The fundamental gap, the ionization energy minus the electron affinity, is the sum of the Kohn-Sham gap $E_s$ and the jump $\Delta_{xc}$ of the exchange-correlation potential as the electron number passes through an integer. We separate these parts for an open four-site chain with hopping $t$, holding two spinless electrons that repel each other with energy $V$ on neighbouring sites. With the neutralizing background, particle-hole symmetry keeps the density at 1/2 per site for every $V$. The Kohn-Sham potential therefore stays uniform, and $E_s=(\sqrt5-1)t\approx1.236\,t$ does not respond to the repulsion at all. The whole interaction-induced opening of the gap must come from the jump, whose exchange part is $\Delta_x\approx0.676\,V$.

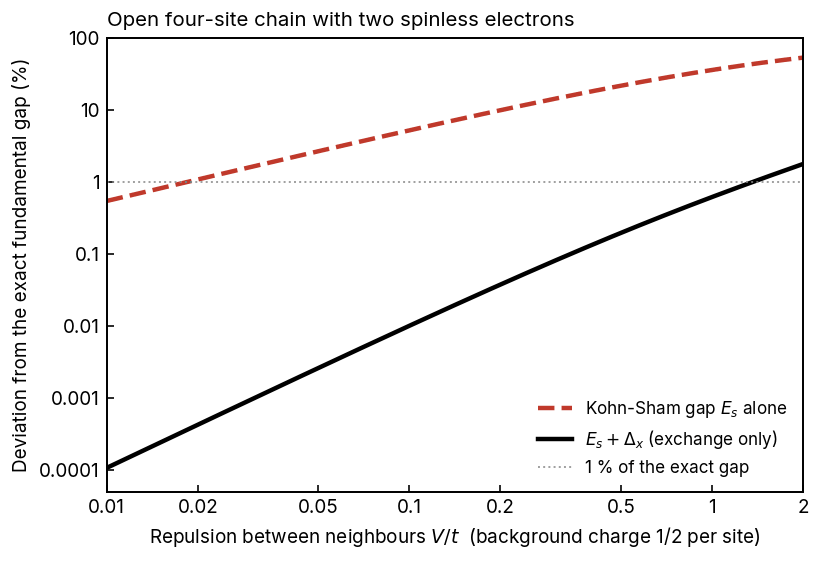

**Figure 1.** Deviation from the exact fundamental gap, as a percentage of that gap, against the repulsion $V/t$ (both axes logarithmic). Dashed red: Kohn-Sham gap $E_s$ alone. Solid black: $E_s+\Delta_x$, with the exchange part of the jump included. Dotted: 1 % tolerance. Magnitudes are shown; both approximations lie below the exact gap throughout. The reference gap comes from exact diagonalization with one, two and three electrons.

Exchange sets the scale of the correction. Without it, the 1 % tolerance is already exhausted near $V/t=0.02$; with it, the tolerance holds until the solid curve meets the dotted line, nearly two decades further to the right. Directly above that second crossing, the dashed curve stands above 40 %. The jump then supplies a large part of the gap, while correlation beyond exchange supplies only one hundredth of it.

The slopes show why the separation is so wide at weak coupling. Between $V/t=0.01$ and $0.1$ the dashed curve climbs about one decade and the solid curve two: the missing jump is of first order in $V$, and what remains after exchange is of second order. Since both deviations share the same denominator and sign, their ratio is correlation's share of $\Delta_{xc}$. It is about $0.01/5=0.2\,\%$ at $V/t=0.1$ and still only about $1.8/53\approx3\,\%$ at $V/t=2$.

The flattening of the dashed curve towards the right does not signal strong correlation. Exchange alone gives a missing fraction $\Delta_x/(E_s+\Delta_x)$, which at $V/t=2$ is $1.352/2.588\approx52\,\%$, close to the plotted end point. The curve bends because the growing jump also enlarges the gap by which it is divided. For this chain, then, neglecting the jump is a serious error over most of the range drawn, whereas neglecting its correlation part costs less than 2 % of the gap everywhere in it.